Dear colleague,

The elastic cross section you count, with energy losses up to $\Delta E$ accepted, is the Born cross section times a factor $1+\delta$. Below I derive $\delta$ to first order in $\alpha$ and evaluate it for your calcium measurement.

**Premises and notation**

I use $\hbar=c=1$, $\alpha=e^2/4\pi$, the metric $(+,-,-,-)$, $\hat a=\gamma^\mu a_\mu$, $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$ and $\bar uu=2m$, where $m$ is the electron mass. Propagators carry Feynman's $i0$. The electron has energy $E$, is deflected through the angle $\theta$ and receives a momentum of magnitude $Q$. The premises are these.

1. The target is a fixed spherical charge distribution with charge number $Z$ and form factor $f(Q)$, where $f(0)=1$. It does not recoil, radiate or become excited. Amplitudes are taken to first order in its potential.
2. Corrections are kept to relative order $\alpha$, and the vacuum polarisation is that of electrons. The beam is unpolarised and final spins are summed.
3. Your spectrometer accepts each electron that has lost less than $\Delta E$, and photons go unobserved. I take $\Delta E\ll E,Q$, and small enough that the Born amplitude can be held constant over momentum changes of that size. Terms that vanish with $\Delta E$ are dropped.
4. The momentum transfer obeys $Q\gg m$ at a fixed angle $0<\theta<\pi$. Terms that vanish as $m/Q\to0$ are dropped.

To regulate the infrared I give the photon a mass $\lambda$, which goes to zero before any other limit is taken.

The initial and final momenta are $p=(E,\mathbf p)$ and $p'=(E,\mathbf p')$. With $q=p'-p$ and $s=\sin^2(\theta/2)$,

$$Q^2=-q^2=4|\mathbf p|^2s,\qquad p\cdot p'=m^2+\tfrac12Q^2,\qquad L=\ln\frac{Q^2}{m^2}.$$

All three corrections will be written with a parameter $\xi$ between 0 and 1 and the quantities

$$P=\xi p+(1-\xi)p',\qquad D=P^2=m^2+\xi(1-\xi)Q^2 .$$

They enter through the integrals

$$I=\int_0^1\frac{d\xi}{D},\qquad J=\int_0^1\frac{d\xi}{D}\ln\frac{D}{m^2},\qquad K=\int_0^1 d\xi\,\ln\frac{D}{m^2}.$$

Partial fractions give $I=\frac{2}{Q^2b}\ln\frac{b+1}{b-1}$ with $b=\sqrt{1+4m^2/Q^2}$. In $K$ the limit $m\to0$ leaves integrable logarithms, with $\int_0^1\ln[\xi(1-\xi)]\,d\xi=-2$. Under premise 4, therefore,

$$p\cdot p'\,I\to L,\qquad m^2I\to0,\qquad K\to L-2. \tag{1}$$

The integral $J$ will cancel, so I leave it unevaluated.

**The Born cross section**

Up to a phase, the lowest-order amplitude is $\mathcal M_0=(4\pi Z\alpha f/Q^2)\,\bar u(p')\gamma^0u(p)$. The spin sums needed here and below are

$$\mathrm{Tr}[(\hat p'+m)\gamma^0(\hat p+m)\gamma^0]=8E^2-2Q^2,\qquad \mathrm{Tr}[(\hat p'+m)\gamma^0(\hat p+m)]=8mE. \tag{2}$$

For a static potential the cross section is the spin average of $|\mathcal M_0|^2$ divided by $16\pi^2$, so

$$\frac{d\sigma_{\rm Born}}{d\Omega}=\frac{Z^2\alpha^2(4E^2-Q^2)}{Q^4}\,f^2(Q). \tag{3}$$

**The vertex**

In Feynman gauge, a virtual photon of momentum $k$ joining the two electron legs adds to $\gamma^\mu$ the term

$$\Lambda^\mu=-ie^2\int\frac{d^4k}{(2\pi)^4}\,\frac{N^\mu}{(k^2-\lambda^2)(k^2-2p\cdot k)(k^2-2p'\cdot k)},$$

$$N^\mu=\gamma^\nu(\hat p'-\hat k+m)\gamma^\mu(\hat p-\hat k+m)\gamma_\nu .$$

Combine the three denominators with Feynman weights $1-w$, $w\xi$ and $w(1-\xi)$, for which the measure is $2w\,dw\,d\xi$ on the unit square. After the shift $k=\ell+wP$ the denominator is $(\ell^2-X)^3$, where

$$X=w^2D+(1-w)\lambda^2 .$$

Contracting the index $\nu$ gives

$$N^\mu=-2(\hat p-\hat k)\gamma^\mu(\hat p'-\hat k)+4m(p+p'-2k)^\mu-2m^2\gamma^\mu .$$

Terms odd in $\ell$ integrate to zero, and $\ell^\rho\ell^\sigma$ may be replaced by $\ell^2g^{\rho\sigma}/4$. Between the spinors, the Dirac equation turns $\hat p'$ on the left and $\hat p$ on the right into $m$. A term proportional to $q^\mu$ is odd under $\xi\to1-\xi$ and drops out. The Gordon identity, $(p+p')^\mu\to2m\gamma^\mu-i\sigma^{\mu\nu}q_\nu$, brings the rest to

$$N^\mu\to-2\left[\left(A-\tfrac12\ell^2\right)\gamma^\mu+2m^2w(1-w)\,\frac{i\sigma^{\mu\nu}q_\nu}{2m}\right],$$

$$A=-2(1-w)\,p\cdot p'+w^2(2m^2-D).$$

A Wick rotation gives the two loop integrals

$$\int\frac{d^4\ell}{(2\pi)^4}\frac{1}{(\ell^2-X)^3}=\frac{-i}{32\pi^2X},\qquad \int\frac{d^4\ell}{(2\pi)^4}\frac{\ell^2}{(\ell^2-X)^3}=\frac{i}{16\pi^2}(C-\ln X),$$

where $C$ contains a Pauli–Villars cutoff and is independent of $Q$.

Write the corrected vertex as $F_1\gamma^\mu+F_2\,i\sigma^{\mu\nu}q_\nu/2m$. With the mass renormalised on shell, the Ward identity makes the self-energy factors of the external legs cancel the correction to $F_1$ at $Q=0$. This subtraction removes $C$ and leaves

$$F_1-1=\frac{\alpha}{2\pi}\int_0^1d\xi\int_0^1w\,dw\left[\frac AX-\ln X-(\text{the same at }Q=0)\right],$$

$$F_2=\frac{\alpha}{2\pi}\int_0^1d\xi\int_0^1w\,dw\,\frac{2m^2w(1-w)}{X}=\frac{\alpha}{2\pi}\,m^2I .$$

The last equality holds at $\lambda=0$. As $\lambda\to0$, the integrals over $w$ of $w/X$, $w^2/X$ and $w^3/X$ become $\ln(D/\lambda^2)/2D$, $1/D$ and $1/2D$ respectively. Hence

$$\int_0^1w\,dw\,\frac AX=-\frac{p\cdot p'}{D}\left(\ln\frac{D}{\lambda^2}-2\right)+\frac{m^2}{D}-\frac12 ,$$

which at $Q=0$ equals $-\ln(m^2/\lambda^2)+5/2$. The subtracted logarithm contributes $-K/2$ after both integrations.

Interference with the Born amplitude changes the cross section by the fraction $\delta_V=2(F_1-1)$. With the abbreviation $B=p\cdot p'\,I-1$,

$$\delta_V=\frac\alpha\pi\left[-B\ln\frac{m^2}{\lambda^2}-p\cdot p'\,J+2p\cdot p'\,I+m^2I-3-\frac K2\right]. \tag{4}$$

For the magnetic term, the Gordon identity turns $i\sigma^{0\nu}q_\nu/2m$ into $\gamma^0-E/m$. The traces (2) then give the fractional change

$$\delta_M=2F_2\left(1-\frac{4E^2}{4E^2-Q^2}\right)=-\frac\alpha\pi\,\frac{m^2I\,Q^2}{4E^2-Q^2}. \tag{5}$$

At fixed $\theta<\pi$ the ratio $Q^2/(4E^2-Q^2)$ tends to $\tan^2(\theta/2)$, so by (1) $\delta_M$ vanishes under premise 4.

**Vacuum polarisation**

The electron loop inserted in the line that carries the potential is, in $d$ dimensions,

$$i\Pi^{\mu\nu}=-e^2\int\frac{d^dk}{(2\pi)^d}\,\frac{\mathrm{Tr}[\gamma^\mu(\hat k+m)\gamma^\nu(\hat k+\hat q+m)]}{(k^2-m^2)\,[(k+q)^2-m^2]} .$$

One Feynman parameter and the shift $\ell=k+\xi q$ make the denominator $(\ell^2-D)^2$. After averaging over the directions of $\ell$, the trace is

$$4\left[\left(\tfrac2d-1\right)\ell^2+m^2+\xi(1-\xi)q^2\right]g^{\mu\nu}-8\xi(1-\xi)q^\mu q^\nu .$$

In dimensional regularisation, integration by parts allows $(2/d-1)\ell^2$ to be replaced by $-D$ under this integral. The trace becomes $8\xi(1-\xi)(q^2g^{\mu\nu}-q^\mu q^\nu)$, and the remaining integral of $(\ell^2-D)^{-2}$ is $i(C'-\ln D)/16\pi^2$ as $d\to4$, with $C'$ a divergent constant.

Put $\Pi^{\mu\nu}=(q^2g^{\mu\nu}-q^\mu q^\nu)\Pi$. Defining $\alpha$ as the coupling at $Q=0$ subtracts $\Pi(0)$, so that

$$\Pi=\frac{2\alpha}{\pi}\int_0^1d\xi\,\xi(1-\xi)\ln\frac{D}{m^2}.$$

The $q^\mu q^\nu$ part does not contribute, because the electron current is conserved. The potential is thus multiplied by $1+\Pi$, and the cross section changes by the fraction $\delta_P=2\Pi$. The integrals of $\xi(1-\xi)$ and of $\xi(1-\xi)\ln[\xi(1-\xi)]$ are $1/6$ and $-5/18$, so under premise 4

$$\delta_P=2\Pi\to\frac\alpha\pi\left(\frac23L-\frac{10}{9}\right). \tag{6}$$

**Soft photons**

By premise 3 you also count electrons that have emitted a photon of energy $\omega=\sqrt{\mathbf k^2+\lambda^2}<\Delta E$. This is a different final state, so its cross section adds to the elastic one.

For a soft photon of polarisation $\epsilon$, drop $\hat k$ in the numerator of the electron propagator and $\lambda^2$ in its denominator. The Dirac equation gives $\bar u(p')\gamma^\mu(\hat p'+m)=2p'^\mu\bar u(p')$ on the outgoing leg, where the denominator is $2p'\cdot k$. The incoming leg works in the same way with the denominator $-2p\cdot k$. Up to a phase, the emission amplitude is therefore

$$\mathcal M_0\,e\,j\cdot\epsilon^*,\qquad j=\frac{p'}{p'\cdot k}-\frac{p}{p\cdot k}.$$

Since $k\cdot j=0$, the sum over polarisations gives $-j^2$. Including the photon phase space $d^3k/[(2\pi)^3\,2\omega]$, the fractional addition to the cross section is

$$\delta_S=\frac{\alpha}{4\pi^2}\int_{\omega<\Delta E}\frac{d^3k}{\omega}\left[\frac{2p\cdot p'}{(p\cdot k)(p'\cdot k)}-\frac{m^2}{(p\cdot k)^2}-\frac{m^2}{(p'\cdot k)^2}\right].$$

Feynman's formula $1/[(p\cdot k)(p'\cdot k)]=\int_0^1d\xi/(P\cdot k)^2$ reduces all three terms to one integral, the last two being its values at $\xi=1$ and $\xi=0$. Because the target is static, $P^0=E$ for every $\xi$, and the speed $v=|\mathbf P|/E$ satisfies $1-v^2=D/E^2$.

The integral of $(P\cdot k)^{-2}$ over photon directions is $4\pi/[E^2(\omega^2-v^2\mathbf k^2)]$. Now change variable to $u=|\mathbf k|/\omega$, for which $d|\mathbf k|/\omega=du/(1-u^2)$. The upper limit is $u_0=\sqrt{1-\lambda^2/\Delta E^2}$, and partial fractions give

$$\int\frac{d^3k}{\omega\,(P\cdot k)^2}=\frac{4\pi}{D}\int_0^{u_0}du\left[\frac1{1-u^2}-\frac1{1-v^2u^2}\right]\to\frac{4\pi}{D}\left[\ln\frac{2\Delta E}{\lambda}-\frac{\operatorname{artanh}v}{v}\right]$$

as $\lambda\to0$. To separate the part that grows as $v\to1$, define

$$h(v)=\frac{\operatorname{artanh}v}{v}-\frac12\ln\frac{4}{\eta},\qquad \eta=1-v^2=\frac{D}{E^2}.$$

For small $\eta$, expansion gives $h\simeq\tfrac14\eta\,[\ln(4/\eta)-1]$. In terms of $h$, the last bracket of the photon integral is

$$\frac12\ln\frac{m^2}{\lambda^2}-\ln\frac{E}{\Delta E}+\frac12\ln\frac{D}{m^2}-h(v).$$

At $\xi=0$ and $\xi=1$ we have $D=m^2$, and $v$ is the electron's speed $\beta=|\mathbf p|/E$. Collecting the three terms,

$$\delta_S=\frac\alpha\pi\left[B\left(\ln\frac{m^2}{\lambda^2}-2\ln\frac{E}{\Delta E}\right)+p\cdot p'\,J-H+2h(\beta)\right], \tag{7}$$

$$H=2p\cdot p'\int_0^1\frac{d\xi}{D}\,h(v).$$

**The angular function**

Under premise 4, $h(\beta)\to0$, $2p\cdot p'/E^2\to4s$ and $\eta\to4s\,\xi(1-\xi)$. The ratio $h/\eta$ has an integrable logarithm at $\eta=0$, so the limit may be taken inside the integral:

$$H(s)=\int_0^1\frac{h(v)\,d\xi}{\xi(1-\xi)} .$$

The small-$\eta$ form of $h$ shows that this function tends to zero as $s\to0$. It is therefore fixed by its derivative.

From the definition of $h$, $dh/d\eta=(\operatorname{artanh}v-v)/2v^3$. Put $t=2\xi-1$, so that $v^2=1-s+st^2$ and the integrand is even in $t$. Then

$$\frac{dH}{ds}=2\int_0^1dt\,\frac{\operatorname{artanh}v-v}{v^3}=\frac{2}{1-s}\left[\frac tv\operatorname{artanh}v-\operatorname{artanh}t\right]_{t=0}^{t\to1}.$$

You can verify the second equality by differentiation, using $d(t/v)/dt=(1-s)/v^3$ and $1-v^2=s(1-t^2)$. The bracket vanishes at $t=0$. As $t\to1$ it tends to $\tfrac12\ln[(1-t^2)/(1-v^2)]=-\tfrac12\ln s$. Thus $dH/ds=-\ln s/(1-s)$.

With the dilogarithm $\mathrm{Li}_2(x)=-\int_0^x\ln(1-y)\,dy/y$, for which $\mathrm{Li}_2(1)=\pi^2/6$, integration from $s=0$ gives

$$H=\frac{\pi^2}{6}-\mathrm{Li}_2\!\left(\cos^2\frac\theta2\right). \tag{8}$$

**The sum**

When (4) and (7) are added, the photon mass and the integral $J$ both cancel, before premise 4 is applied:

$$\delta_V+\delta_S=\frac\alpha\pi\left[-2B\ln\frac{E}{\Delta E}+2p\cdot p'\,I+m^2I-3-\frac K2-H+2h(\beta)\right]. \tag{9}$$

By (1), $B\to L-1$, and the four terms left over from the vertex tend to $2L-3-\tfrac12(L-2)=\tfrac32L-2$. Adding (6), we obtain

$$\delta=\frac\alpha\pi\left[-2(L-1)\ln\frac{E}{\Delta E}+\left(\frac32L-2\right)+\left(\frac23L-\frac{10}9\right)-H\right]. \tag{10}$$

The two middle terms add to $\tfrac{13}{6}L-\tfrac{28}{9}=\tfrac{13}{6}(L-1)-\tfrac{17}{18}$. With (8), the result under premises 1 to 4 is $d\sigma=d\sigma_{\rm Born}(1+\delta)$, where $\delta$ is the Schwinger correction

$$\boxed{\delta=-\frac{2\alpha}{\pi}\left\{\left(\ln\frac{E}{\Delta E}-\frac{13}{12}\right)\left(\ln\frac{Q^2}{m^2}-1\right)+\frac{17}{36}+\frac12\left[\frac{\pi^2}{6}-\mathrm{Li}_2\!\left(\cos^2\frac\theta2\right)\right]\right\}} \tag{11}$$

Each correction multiplies the same Born factor, so $\delta$ contains neither $Z$ nor $f(Q)$. You can therefore apply it without knowing the charge distribution you are measuring.

**Your calcium measurement**

Take $E$ = 250 MeV, $\theta$ = 90° and an accepted energy loss $\Delta E$ = 2.5 MeV. I model the calcium nucleus as the fixed charge of premise 1 with $Z$ = 20, and the numbers that follow belong to that model.

With $m$ = 0.5110 MeV, the momentum transfer is $Q$ = 353.6 MeV and $Q/m$ = 692. The logarithms are $L$ = 13.08 and $\ln(E/\Delta E)$ = 4.605. At this angle $\cos^2(\theta/2)=1/2$, and (8) gives $H$ = 1.063. The four terms of (10), each including the factor $\alpha/\pi$, are:

| Term | Contribution to $\delta$ |
|---|---|
| Energy cut, $-2(L-1)\ln(E/\Delta E)$ | -0.2584 |
| Vertex remainder, $\tfrac32L-2$ | 0.0409 |
| Vacuum polarisation, $\tfrac23L-\tfrac{10}{9}$ | 0.0177 |
| Angular term, $-H$ | -0.0025 |
| Total, equation (11) | -0.2023 |

Adding (5), (9) and $2\Pi$ with the electron mass retained and the integrals done numerically gives -0.2023, in agreement with (11).

Equation (11) also tells you how the correction changes with your settings, and the figure shows it against $\theta$ at $E$ = 250 MeV for your window $\Delta E$ = 2.5 MeV and for windows half and twice as wide. The correction is negative throughout and grows in magnitude with the angle, mainly through $L$, levelling off towards backward angles. Each halving of $\Delta E$ lowers $\delta$ by $(2\alpha/\pi)(L-1)\ln2$, which is 0.039 at your angle.

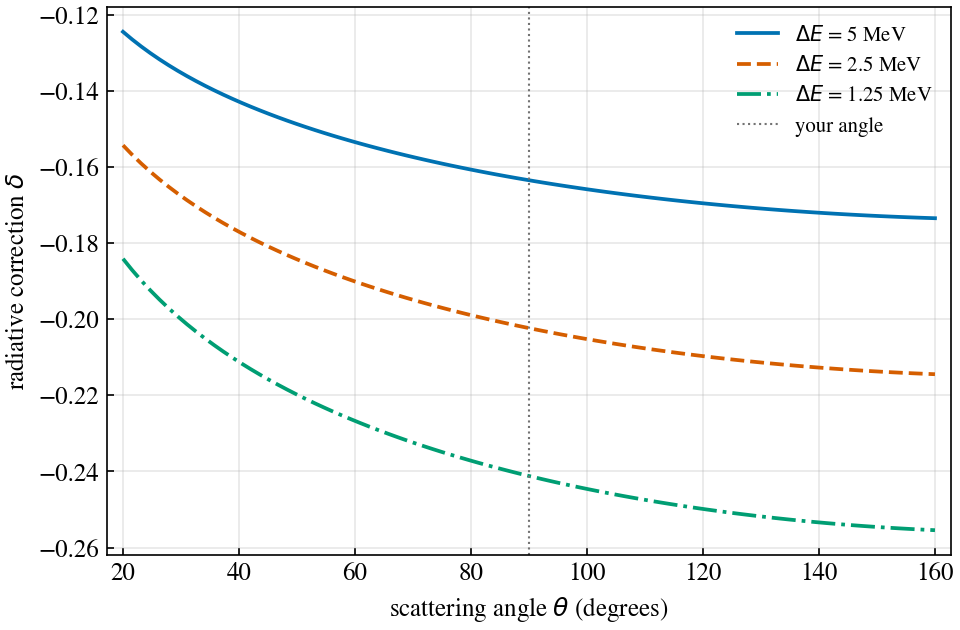

The Born cross section (3) is $f^2(Q)$ times 6.64 × 10⁻²⁹ cm²/sr. The factor $1+\delta$ = 0.798 lowers it by 20.2 per cent, so the cross section inside your energy window is $f^2(Q)$ times 5.29 × 10⁻²⁹ cm²/sr.